## Premises and conventions

A diffusion barrier occupies $0<x<L$. Copper enters at $x=0$ and leaves at $x=L$. The concentration $C(x,t)$ counts mobile copper atoms per volume, and the flux $J$ is positive in the direction of increasing $x$. The premises are these.

1. Transport is one-dimensional and follows Fick's law, $J=-D\,\partial C/\partial x$, with a constant diffusivity $D$. There is no drift, trapping or reaction inside the barrier.
2. The barrier is initially free of copper: $C(x,0)=0$ for $0<x<L$.
3. The entry concentration is fixed: $C(0,t)=C_0$ for $t>0$.
4. The exit is a perfect sink: $C(L,t)=0$.
5. The barrier fails when the transmitted dose, the number of atoms per area that have crossed $x=L$ since $t=0$, reaches a tolerated value $Q_c$.

The dose and the dimensionless inverse time are

$$
Q(t)=\int_0^t J(L,t')\,dt',\qquad u=\frac{L^2}{4Dt}. \tag{1}
$$

Early times correspond to $u\gg1$. The task is to find $Q$ in this regime and to invert it for the time at which $Q=Q_c$.

## Exit flux

Conservation of atoms and Fick's law give $\partial C/\partial t=D\,\partial^2C/\partial x^2$. Let $\bar C(x,s)=\int_0^\infty e^{-st}C(x,t)\,dt$ with $s>0$. Since the initial concentration vanishes, the transformed problem is

$$
s\bar C=D\,\frac{d^2\bar C}{dx^2},\qquad \bar C(0,s)=\frac{C_0}{s},\qquad \bar C(L,s)=0 .
$$

With $q=\sqrt{s/D}$, the combination of exponentials $e^{\pm qx}$ that meets both boundary conditions is

$$
\bar C(x,s)=\frac{C_0}{s}\,\frac{\sinh[q(L-x)]}{\sinh(qL)} .
$$

Its derivative at $x=L$ is $-C_0q/[s\sinh(qL)]$. Because $Dq/s=\sqrt{D/s}$, the transformed exit flux is

$$
\bar J(L,s)=C_0\sqrt{\frac{D}{s}}\,\frac{1}{\sinh(qL)} .
$$

For $z>0$ the geometric series gives

$$
\frac1{\sinh z}=\frac{2e^{-z}}{1-e^{-2z}}=2\sum_{n=0}^{\infty}e^{-(2n+1)z}.
$$

Therefore

$$
\bar J(L,s)=2C_0\sqrt D\sum_{n=0}^{\infty}\frac{e^{-a_n\sqrt s}}{\sqrt s},\qquad a_n=\frac{(2n+1)L}{\sqrt D}. \tag{2}
$$

### Inverting one term

The required transform pair, for $a>0$, is

$$
\int_0^\infty e^{-st}\,\frac{e^{-a^2/(4t)}}{\sqrt{\pi t}}\,dt=\frac{e^{-a\sqrt s}}{\sqrt s}. \tag{3}
$$

To prove it, put $t=y^2$ and complete the square:

$$
sy^2+\frac{a^2}{4y^2}=\eta^2+a\sqrt s,\qquad \eta=\sqrt s\,y-\frac{a}{2y}.
$$

The left side of (3) becomes $(2/\sqrt\pi)\,e^{-a\sqrt s}K$ with $K=\int_0^\infty e^{-\eta^2}dy$. The substitution $y\to a/(2\sqrt s\,y)$ changes the sign of $\eta$ and leaves $\eta^2$ unchanged, so that

$$
K=\int_0^\infty \frac{a}{2\sqrt s\,y^2}\,e^{-\eta^2}dy .
$$

The mean of the two expressions for $K$ is

$$
K=\frac1{2\sqrt s}\int_0^\infty\left(\sqrt s+\frac{a}{2y^2}\right)e^{-\eta^2}dy
=\frac1{2\sqrt s}\int_{-\infty}^{\infty}e^{-\eta^2}d\eta=\frac{\sqrt\pi}{2\sqrt s},
$$

because the bracket equals $d\eta/dy$. This proves (3).

All the time functions that belong to the terms of (2) are positive. Tonelli's theorem then permits the sum and the Laplace integral to be exchanged, and the uniqueness of the Laplace transform for continuous functions gives

$$
J(L,t)=2C_0\sqrt{\frac{D}{\pi t}}\sum_{n=0}^{\infty}\exp\left[-\frac{(2n+1)^2L^2}{4Dt}\right]. \tag{4}
$$

## Transmitted dose

Write $m=2n+1$ and integrate (4) term by term, which positivity again permits. In each term substitute

$$
v=\frac{m^2L^2}{4Dt'},\qquad dt'=-\frac{m^2L^2}{4D}\frac{dv}{v^2},\qquad \frac1{\sqrt{t'}}=\frac{2\sqrt{Dv}}{mL}.
$$

The limits $t'=0$ and $t'=t$ become $v=\infty$ and $v=m^2u$. The prefactors combine to

$$
2C_0\sqrt{\frac D\pi}\cdot\frac{2\sqrt D}{mL}\cdot\frac{m^2L^2}{4D}=\frac{mC_0L}{\sqrt\pi},
$$

and hence

$$
Q=\frac{C_0L}{\sqrt\pi}\sum_{m=1,3,5,\dots}m\,H(m^2u),\qquad H(w)=\int_w^\infty v^{-3/2}e^{-v}\,dv. \tag{5}
$$

The integral has a closed form. Integrate $v^{-3/2}$ by parts and use $\int_w^\infty v^{-1/2}e^{-v}dv=\sqrt\pi\,\mathrm{erfc}\sqrt w$, which follows from $v=y^2$:

$$
H(w)=\frac{2e^{-w}}{\sqrt w}-2\sqrt\pi\,\mathrm{erfc}\sqrt w. \tag{6}
$$

### Early-time form with bounds

Integrating $e^{-v}$ by parts instead gives

$$
H(w)=w^{-3/2}e^{-w}-\frac32\int_w^\infty v^{-5/2}e^{-v}\,dv .
$$

The remaining integral is positive. It is smaller than $w^{-5/2}e^{-w}$, since $v^{-5/2}<w^{-5/2}$ for $v>w$. Consequently

$$
\left(1-\frac{3}{2w}\right)w^{-3/2}e^{-w}<H(w)<w^{-3/2}e^{-w}. \tag{7}
$$

The ratio of the term $m=1$ of (5) to

$$
Q_{\rm as}(u)=\frac{C_0L}{\sqrt\pi}\,\frac{e^{-u}}{u^{3/2}} \tag{8}
$$

therefore tends to 1 as $u\to\infty$. For the terms with $m\ge3$, the upper bound in (7) gives

$$
\frac{C_0L}{\sqrt\pi}\,mH(m^2u)<Q_{\rm as}(u)\,\frac{e^{-(m^2-1)u}}{m^2}.
$$

Here $m^2\ge9$ and $m^2-1=4n(n+1)\ge8n$ for $n\ge1$. Summing the geometric series over $n$ shows that these terms together contribute less than $Q_{\rm as}/[9(e^{8u}-1)]$. The complete dose thus satisfies

$$
1-\frac3{2u}<\frac{Q}{Q_{\rm as}}<1+\frac{1}{9(e^{8u}-1)}. \tag{9}
$$

Both bounds tend to 1 as $u\to\infty$, which establishes (8) as the early transmitted dose.

## Lifetime

Set $Q_{\rm as}(u_c)=Q_c$ and take the logarithm:

$$
u_c+\frac32\ln u_c=\Lambda,\qquad \Lambda=\ln\frac{C_0L}{\sqrt\pi\,Q_c}. \tag{10}
$$

The left side increases strictly from $-\infty$ to $\infty$ on $u_c>0$, so there is one root. The lifetime is

$$
t_c=\frac{L^2}{4Du_c}. \tag{11}
$$

The root can be written with the principal branch of the Lambert function, defined by $W(z)e^{W(z)}=z$ for $z>0$. Exponentiating (10) gives $u_c^{3/2}e^{u_c}=e^{\Lambda}$. Raising this to the power $2/3$ and multiplying by $2/3$ yields

$$
\frac{2u_c}{3}\,e^{2u_c/3}=\frac23e^{2\Lambda/3},
\qquad
u_c=\frac32\,W\!\left(\frac23e^{2\Lambda/3}\right). \tag{12}
$$

### The logarithmic law

Let $\Lambda>1$. The left side of (10) equals 1 at $u_c=1$, so the root exceeds 1 and $\ln u_c>0$. Equation (10) then gives $u_c<\Lambda$. Using this inequality in the logarithm gives a lower bound as well:

$$
\Lambda-\frac32\ln\Lambda<u_c<\Lambda. \tag{13}
$$

Division by $\Lambda$ shows that $u_c/\Lambda\to1$ as $Q_c\to0$. Since $\Lambda$ differs from $\ln(C_0L/Q_c)$ by the constant $\tfrac12\ln\pi$,

$$
t_c\sim\frac{L^2}{4D\,\ln(C_0L/Q_c)}\qquad(Q_c\to0). \tag{14}
$$

The lifetime falls as the inverse logarithm of $C_0L/Q_c$ when the tolerated dose is reduced.

The local sensitivities follow from differentiating (10), which gives $(1+3/(2u_c))\,du_c=d\Lambda$, or $du_c/u_c=d\Lambda/(u_c+3/2)$. Together with (11),

$$
\frac{\partial\ln t_c}{\partial\ln Q_c}=\frac1{u_c+\frac32},\qquad
\frac{\partial\ln t_c}{\partial\ln C_0}=-\frac1{u_c+\frac32},
$$

$$
\frac{\partial\ln t_c}{\partial\ln L}=2-\frac1{u_c+\frac32},\qquad
\frac{\partial\ln t_c}{\partial\ln D}=-1. \tag{15}
$$

For large $u_c$ the lifetime is thus weakly sensitive to the threshold and to the entry concentration, while it remains inversely proportional to the diffusivity.

### Error of the lifetime

Let $t_*$ be the time at which the complete dose (5) equals $Q_c$, and let $u_*=L^2/(4Dt_*)$. This time is unique, because the flux (4) is positive and the dose grows without bound. Define $\varepsilon$ by $Q/Q_{\rm as}=1+\varepsilon$ at $u_*$, and let $g(u)=u+\tfrac32\ln u$. The condition $Q=Q_c$ reads $g(u_*)=\Lambda+\ln(1+\varepsilon)$, whereas $g(u_c)=\Lambda$. Hence

$$
g(u_c)-g(u_*)=-\ln(1+\varepsilon).
$$

Since $g'(u)=1+3/(2u)>1$, the mean value theorem gives $|u_c-u_*|\le|\ln(1+\varepsilon)|$. With $t_*/t_c=u_c/u_*$ and the lower bound in (9), it follows for $u_*>3/2$ that

$$
\frac{t_*}{t_c}-1<-\frac1{u_*}\ln\left(1-\frac3{2u_*}\right). \tag{16}
$$

For large $u_*$ the right side behaves as $3/(2u_*^2)$. In the opposite direction, the upper bound in (9) and $\ln(1+\varepsilon)\le\varepsilon$ give

$$
1-\frac{t_*}{t_c}<\frac{1}{9u_*(e^{8u_*}-1)}.
$$

The relative error of the lifetime is therefore at most of order $u_*^{-2}$, although the bound on the relative error of the dose is of order $u_*^{-1}$.

## Numerical illustration: copper through a thin nitride barrier

A TaN barrier of thickness $L=$ 3 nm separates a copper line from a dielectric. The tolerated copper dose is $Q_c=$ 10¹⁰ cm$^{-2}$. The barrier is represented by a uniform model film at constant temperature, with an assumed diffusivity $D=$ 10⁻²³ cm$^2$ s$^{-1}$ and an assumed entry concentration $C_0=$ 10²⁰ cm$^{-3}$. The resulting lifetimes belong to this model.

The dose scale is $C_0L=$ 3.00 × 10¹³ cm$^{-2}$, so that $C_0L/Q_c=$ 3000 and $\Lambda=$ 7.43. Equation (12) gives

$u_c=$ 5.02,

and (11) gives

$t_c=$ 4.49 × 10⁸ s, or 14.2 years of 365 days of 86400 s each.

The complete dose provides a check. Inserting (6) into (5), keeping $m=1$ and $m=3$, and solving $Q=Q_c$ gives $u_*=$ 4.83 and $t_*=$ 14.8 years. This is 3.8 percent longer than $t_c$, within the bound of 7.7 percent from (16). Replacing $u_c$ by the leading logarithm in (14) gives 8.91 years, which is shorter than $t_c$.

The effect of a stricter threshold follows from (12) with the other parameters unchanged:

| Tolerated dose (cm$^{-2}$) | $u_c$ | $t_c$ (years) |
|---|---|---|
| 10¹⁰ | 5.02 | 14.2 |
| 1.00 × 10⁹ | 6.85 | 10.4 |
| 1.00 × 10⁸ | 8.78 | 8.13 |

Reducing the tolerated dose from 10¹⁰ to 1.00 × 10⁹ cm$^{-2}$ shortens the model lifetime by 26.8 percent. If the dose accumulated at a constant rate from $t=0$, the same reduction would divide the lifetime by 10.

The lifetime falls slowly as the tolerated dose is reduced by powers of ten, and $t_c$ from (11) draws closer to the lifetime $t_*$ from the complete dose, while the leading logarithm (14) stays below both. The curves show these three lifetimes against $Q_c$ for fixed $L=$ 3 nm, $D=$ 10⁻²³ cm$^2$ s$^{-1}$ and $C_0=$ 10²⁰ cm$^{-3}$, with the terms $m=1$ and $m=3$ kept in the complete dose.

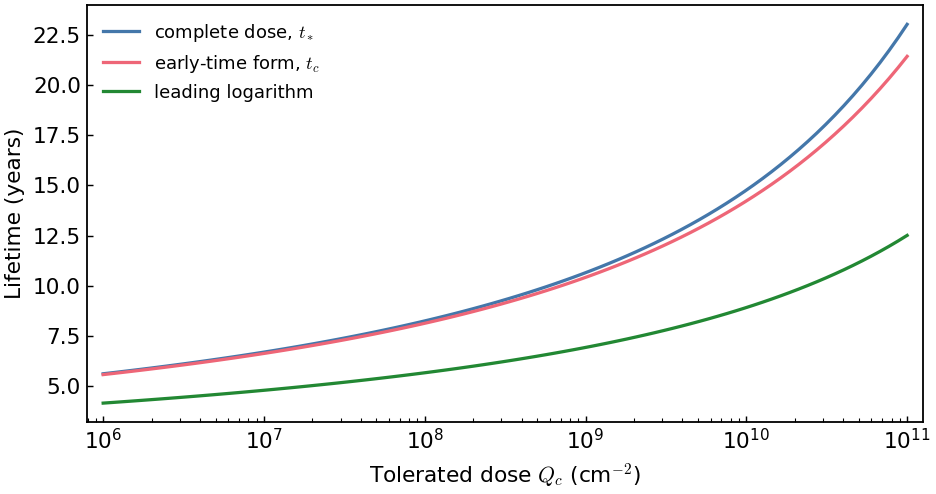

The constant-rate estimate also gives a different lifetime at the original threshold. In the steady state the concentration is linear in $x$ and the flux is $DC_0/L$. If this flux acted from $t=0$, the threshold would be reached at $t_{\rm ss}=Q_cL/(DC_0)$. Comparison with (11) gives

$$
\frac{t_c}{t_{\rm ss}}=\frac{C_0L}{4u_cQ_c}, \tag{17}
$$

which equals 150 here. The lifetime of the model barrier is set by the arrival of the leading edge of the copper profile, through the factor $e^{-u}$ in (8).